\section*{Maximum directivity of a first-order microphone}

\subsection*{Statement}

A first-order microphone has the plane-wave amplitude pattern
\begin{equation}
D(\theta)=b+(1-b)\cos\theta ,
\label{eq:pattern}
\end{equation}
where $\theta$ is the angle of incidence from its axis and $b$ is real. The on-axis directivity factor $Q$ is the squared magnitude of a pattern at $\theta=0$ divided by its mean over all directions; the directivity index is $10\log_{10}Q$. For the pattern \eqref{eq:pattern},
\begin{equation}
\frac1Q=b^2+\frac{(1-b)^2}{3}=\frac14+\frac43\Bigl(b-\frac14\Bigr)^2 .
\label{eq:Q}
\end{equation}
The maximum is $Q=4$, or 6.0 dB, at $b=1/4$, the hypercardioid.

\subsection*{Inverse problem}

\textbf{Model.} A laptop microphone pair is modelled as two identical omnidirectional point sensors a distance $d$ apart in a free field. The rear signal is delayed by $\tau\ge0$ and subtracted from the front signal. The sound speed has the assumed value $c=340$ m/s, and $T=d/c$ is the transit time. For a plane wave of angular frequency $\omega$, with $\omega(\tau+T)<\pi$, let $H(\theta)$ be the output divided by the signal of the front sensor alone, and $L=20\log_{10}|H|$ its level.

\textbf{Data.} The following readings at $\omega/2\pi=500$ Hz are made for the exercise.

\begin{center}
\begin{tabular}{clcc}
$j$ & direction & $\theta_j$ & $L_j$ (dB)\\
\hline
1 & front & $0$ & $-11.6$\\
2 & side & $\pi/2$ & $-22.2$\\
3 & rear & $\pi$ & $-19.5$
\end{tabular}
\end{center}

Their errors, rounding included, are independent, with zero mean and standard deviation $\sigma_L=0.2$ dB; $\omega$ and $c$ are taken as free of error. Wanted are $d$, $\tau$, the values of $b$ and $Q$ for the low-frequency pattern, and the change of delay that maximizes $Q$.

\textbf{Solution.} With standard deviations to first order in the errors, the model has
\begin{equation}
\begin{aligned}
d&=(20.0\pm0.4)\ \mathrm{mm}, &
\tau&=(25.1\pm1.0)\ \mu\mathrm{s},\\
b&=0.299\pm0.007, &
Q&=3.949\pm0.013.
\end{aligned}
\end{equation}
Shortening the delay by $(5.5\pm0.8)\ \mu$s gives the hypercardioid and raises the directivity index by 0.056 dB.

\subsection*{Proof of the maximum}

With $u=\cos\theta$, the mean over directions is half the integral over $-1\le u\le1$. Since $D(0)=1$ and the term odd in $u$ integrates to zero,
\begin{equation}
\frac1Q=\frac12\int_{-1}^{1}\bigl[b+(1-b)u\bigr]^2\,du=b^2+\frac{(1-b)^2}{3}.
\end{equation}
Completing the square gives the second form in \eqref{eq:Q}, whose least value is $1/4$, at $b=1/4$.

\subsection*{Inversion of the data}

The wave reaches the rear sensor a time $T\cos\theta$ after the front one. With time dependence $e^{i\omega t}$,
\begin{equation}
H=1-e^{-i\omega(\tau+T\cos\theta)},\qquad
|H|=2\Bigl|\sin\frac{\omega(\tau+T\cos\theta)}{2}\Bigr| .
\label{eq:H}
\end{equation}
As $\omega\to0$, the ratio $H(\theta)/H(0)$ tends to $(\tau+T\cos\theta)/(\tau+T)$. This is the pattern \eqref{eq:pattern} with $b=\tau/(\tau+T)$, so the hypercardioid requires $\tau=T/3$.

Because $\omega(\tau+T)<\pi$, the principal branch of the arcsine inverts \eqref{eq:H}:
\begin{equation}
x_j\equiv2\arcsin\Bigl(\tfrac12\,10^{L_j/20}\Bigr)=\omega\,|\tau+T\cos\theta_j| .
\label{eq:x}
\end{equation}
The front and rear readings give $x_1=\omega(\tau+T)=0.2638$ and $x_3=\omega|T-\tau|=0.1060$. Both are unchanged when $\tau$ and $T$ are exchanged, so they leave two candidates, $\omega\tau=(x_1\mp x_3)/2$, equal to 0.0789 and 0.1849. The side reading gives $x_2=\omega\tau=0.0776$ and selects the first, for which $\tau<T$. With the branch fixed, the estimates follow from the front and rear readings:
\begin{equation}
\tau=\frac{x_1-x_3}{2\omega},\quad
d=c\,\frac{x_1+x_3}{2\omega},\quad
b=\frac12\Bigl(1-\frac{x_3}{x_1}\Bigr),\quad
\tau-\frac T3=\frac{x_1-2x_3}{3\omega}.
\label{eq:inv}
\end{equation}
Equation \eqref{eq:Q} then gives $Q$.

Inserting $b=\tau/(\tau+T)$ into \eqref{eq:Q} gives the low-frequency $Q$ as a function of the delay, plotted here with the transit time held at its inferred value $T=58.9\ \mu$s. The curve rises from $3$ at $\tau=0$ to $4$ at $\tau=T/3=19.6\ \mu$s and falls back to $3$ at $\tau=T$. The maximum is broad, so the inferred delay of $25.1\ \mu$s, although $5.5\ \mu$s too long, still gives $Q=3.949$.

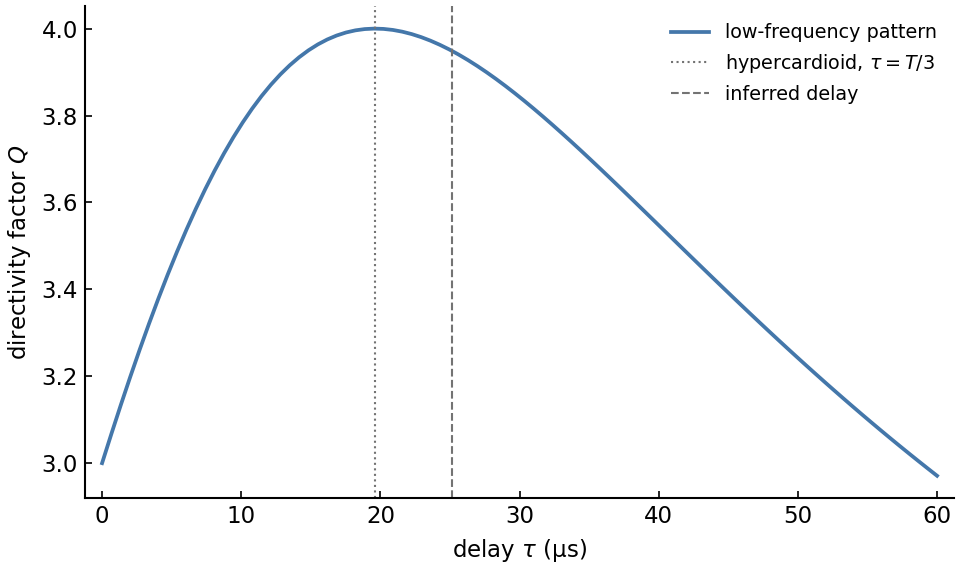

\subsection*{Propagation of errors}

Differentiating \eqref{eq:x} gives the standard deviation of $x_j$,
\begin{equation}
\sigma_j=\frac{\ln10}{10}\,\sigma_L\tan\frac{x_j}{2}.
\end{equation}
Independent errors add in quadrature, so \eqref{eq:inv} yields
\begin{equation}
\sigma_\tau=\frac{\sigma_d}{c}=\frac{\sqrt{\sigma_1^2+\sigma_3^2}}{2\omega},\qquad
\sigma_b=\frac{x_3}{2x_1}\sqrt{\frac{\sigma_1^2}{x_1^2}+\frac{\sigma_3^2}{x_3^2}},
\end{equation}
and the excess delay $\tau-T/3$ has the standard deviation $\sqrt{\sigma_1^2+4\sigma_3^2}/(3\omega)$. The difference between $x_2$ and either candidate has the standard deviation $\sqrt{\sigma_2^2+\omega^2\sigma_\tau^2}=0.0037$. The accepted candidate lies 0.3 standard deviations from $x_2$, the rejected one 29.

With $\Delta=b-1/4$, differentiating \eqref{eq:Q} gives
\begin{equation}
\sigma_Q=\frac83\,Q^2\,|\Delta|\,\sigma_b .
\end{equation}
A relative error of 2.2\% in $b$ thus becomes 0.34\% in $Q$.

At the maximum this linear term vanishes, and the quadratic term sets the error. By \eqref{eq:Q}, an error $\delta$ in $b$ changes $1/Q$ by $\varepsilon=\tfrac43(2\Delta\delta+\delta^2)$. Take $\delta$ as Gaussian with zero mean, so that $\langle\delta^3\rangle=0$ and $\langle\delta^4\rangle=3\sigma_b^4$. Then
\begin{equation}
\langle\varepsilon\rangle=\frac43\sigma_b^2,\qquad
\operatorname{var}\varepsilon=\frac{16}{9}\bigl(4\Delta^2\sigma_b^2+2\sigma_b^4\bigr).
\end{equation}
The estimate of $1/Q$ is biased upward. The second term of the variance is $\sigma_b^2/(2\Delta^2)$ times the first, a ratio of 0.009 for these data.

\subsection*{Directivity at the test frequency}

Averaging $|H|^2=2-2\cos(\omega\tau+\omega Tu)$ over $u$ gives the directivity factor at finite frequency,
\begin{equation}
Q_\omega=\frac{1-\cos\omega(\tau+T)}{1-\cos(\omega\tau)\,\dfrac{\sin\omega T}{\omega T}},
\end{equation}
which tends to $Q$ as $\omega\to0$. At 500 Hz the inferred parameters give $Q_\omega=3.939$. This lies below the low-frequency value by 0.010, which is less than $\sigma_Q$.